# Thermal runaway of an etching bath: the linearised Arrhenius exponent

## Statement

A well-mixed bath at temperature $T$ etches metal and is cooled by a coolant at fixed temperature $T_a$. The heat output would be $Q_0$ if the bath were at $T_a$, the activation energy is $E$ per mole, and the cooling conductance is $UA$. Define

$$\psi=\frac{E\,Q_0}{R\,T_a^2\,UA},\qquad \varepsilon=\frac{R\,T_a}{E},\qquad \Delta T^*=\frac{R\,T_a^2}{E}.$$

The runaway limit $\psi\le 1/e$, with the bath $\Delta T^*$ above the coolant at the limit, rests on one assumption about the rate law: the Arrhenius exponent is replaced by its tangent at $T_a$. With the full exponent and $0<\varepsilon<1/4$, the following holds.

1. The cool branch of steady states ends at
$$\psi_c=s^2e^{-s},\qquad T_c=s\,T_a,\qquad s=\frac{2}{1+\sqrt{1-4\varepsilon}} .$$
2. To first order in $\varepsilon$,
$$\psi_c=\frac1e\,(1+\varepsilon),\qquad T_c-T_a=\Delta T^*(1+2\varepsilon).$$
3. Beyond $\psi_c$ the equations still have a steady state, but it lies above the temperature $s_+T_a$, where $s_+=2/(1-\sqrt{1-4\varepsilon})$. The limit therefore means "no steady state in the liquid bath" when the liquid range ends between $T_c$ and $s_+T_a$.

For a model bath etching aluminium foil in hydrochloric acid, with the parameters given below, the first correction raises the permitted $Q_0$ by 4.99 percent and the temperature rise at the limit by 9.98 percent.

## Premises

The bath has one temperature. Acid concentration and wetted metal area stay constant, so the heat output depends on $T$ alone. All heat losses are proportional to $T-T_a$ and are collected in $UA$. The quantities $E$, $UA$ and the heat released per mole of dissolved metal do not depend on $T$. These premises are kept throughout; the linearised exponent alone is dropped.

## Where the assumption enters

A steady state balances heat output against cooling:

$$Q_0\exp\!\left[\frac ER\left(\frac1{T_a}-\frac1T\right)\right]=UA\,(T-T_a).$$

Measure the temperature rise by $\theta=(T-T_a)/\Delta T^*$, so that $T=T_a(1+\varepsilon\theta)$. The exponent becomes

$$\frac ER\left(\frac1{T_a}-\frac1T\right)=\frac{\theta}{1+\varepsilon\theta},$$

and the balance reads

$$\psi=f(\theta),\qquad f(\theta)=\theta\,\exp\!\left(-\frac{\theta}{1+\varepsilon\theta}\right).$$

The assumption enters here: setting $\varepsilon=0$ in the exponent gives $f=\theta e^{-\theta}$. This function has its maximum $1/e$ at $\theta=1$ and falls to zero for large $\theta$. A steady state then exists if and only if $\psi\le1/e$, and at equality $T-T_a=\Delta T^*$.

## The first correction

For fixed $\theta$ the exponent expands as $\theta/(1+\varepsilon\theta)=\theta-\varepsilon\theta^2+O(\varepsilon^2)$. Hence

$$\ln f=\ln\theta-\theta+\varepsilon\theta^2+O(\varepsilon^2).$$

The unperturbed part $\ln\theta-\theta$ is stationary at $\theta=1$. A shift of the maximum by an amount of order $\varepsilon$ changes this part by order $\varepsilon^2$. The first-order change of the maximum is therefore the added term taken at $\theta=1$:

$$\ln\psi_c=-1+\varepsilon+O(\varepsilon^2).$$

The position follows from the derivative, $1/\theta-1+2\varepsilon\theta=0$. Inserting $\theta_c=1+a\varepsilon$ gives $-a+2=0$, so $\theta_c=1+2\varepsilon$ to first order.

The sign has a direct cause. For $\theta>0$ the full exponent is smaller than $\theta$, so the tangent overstates the heat output of the warm bath. The limit $1/e$ is thus stricter than the full Arrhenius law requires.

## Proof of the closed form

Differentiation of the full function gives

$$\frac{d\ln f}{d\theta}=\frac1\theta-\frac1{(1+\varepsilon\theta)^2}.$$

Its zeros satisfy $1+\varepsilon\theta=\sqrt\theta$. With $s=\sqrt\theta$ this is $\varepsilon s^2-s+1=0$, whose roots are the $s$ and $s_+$ of the statement. They are real and distinct for $\varepsilon<1/4$.

At either root $\theta/(1+\varepsilon\theta)=s^2/s=s$, so $f=s^2e^{-s}$, and $T=T_a(1+\varepsilon s^2)=sT_a$. The function $f$ rises from zero to $\psi_c$ at the smaller root, falls until the larger root, and then rises without bound, because its exponential factor tends to the positive constant $e^{-1/\varepsilon}$. This proves items 1 and 3. Expanding $s=1+\varepsilon+O(\varepsilon^2)$ reproduces item 2.

$\varepsilon$ runs along the horizontal axis of the figure, which compares the closed form of $\psi_c$ with its first-order expansion and with the constant limit $1/e$ of the tangent. The closed form and the expansion leave $1/e$ with the same slope. With growing $\varepsilon$ the full limit rises increasingly above the first-order line.

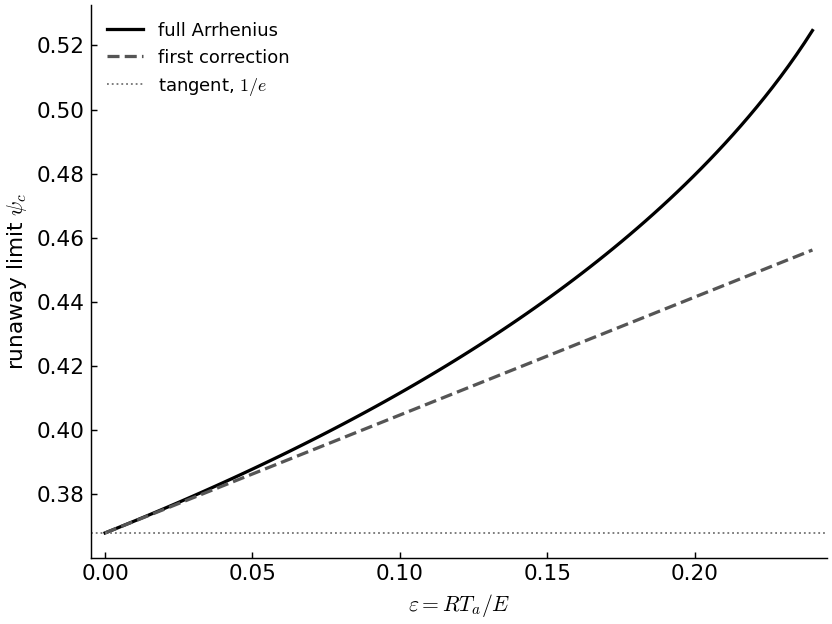

The same function decides the motion of the bath. With a constant heat capacity $C$,

$$C\frac{dT}{dt}=UA\,\Delta T^*\,e^{\theta/(1+\varepsilon\theta)}\,\bigl[\psi-f(\theta)\bigr].$$

A bath started at $T_a$ warms up to the first root of $f(\theta)=\psi$. If $\psi<\psi_c$, that root lies on the rising cool branch and is stable. If $\psi>\psi_c$, the bath warms past $T_c$ and keeps warming at least until $s_+T_a$, or until it leaves the liquid range.

## Size for aluminium foil in hydrochloric acid

Foil runs continuously through the model bath, and the acid is replenished, so that the wetted area and the concentration stay constant. The coolant is at 300 K. The assumed parameters are:

- activation energy: 50 kJ/mol
- cooling conductance: 500 W/K
- dissolution flux at coolant temperature: 0.001 mol m⁻² s⁻¹
- heat released per mole of aluminium: 500 kJ/mol
- upper end of the liquid range: 380 K

The heat output at $T_a$ is $Q_0=qA_w$, where $A_w$ is the wetted foil area and $q$ is the product of flux and molar heat, here 500 W/m². The small parameter is $\varepsilon=$ 0.0499, and $\Delta T^*=$ 15.0 K. The largest permitted area is $\psi_c\,UA\,\Delta T^*/q$.

| Exponent | $\psi_c$ | Rise at the limit (K) | Largest wetted area (m²) |
|---|---:|---:|---:|
| Tangent at $T_a$ | 0.3679 | 14.97 | 5.506 |
| With first correction | 0.3862 | 16.46 | 5.780 |
| Full Arrhenius | 0.3878 | 16.68 | 5.803 |

The full shift of $\psi_c$ is 5.40 percent, of which the first correction supplies 92.4 percent.

A wetted area of 5.65 m² shows the consequence. It gives $\psi=$ 0.3775, which exceeds $1/e$ but lies below the corrected limit. The tangent form predicts runaway. The full balance has a stable steady state 13.0 K above the coolant.

The hot branch begins at 5700 K, above the assumed liquid range, whereas $T_c=$ 317 K lies inside it. In this model, $\psi_c$ is therefore the limit for a steady liquid bath. The relative correction to $\psi_c$ depends on $T_a/E$ alone: changing the foil area, the molar heat or the cooling conductance moves the bath relative to the limit but leaves $\psi_c$ unchanged.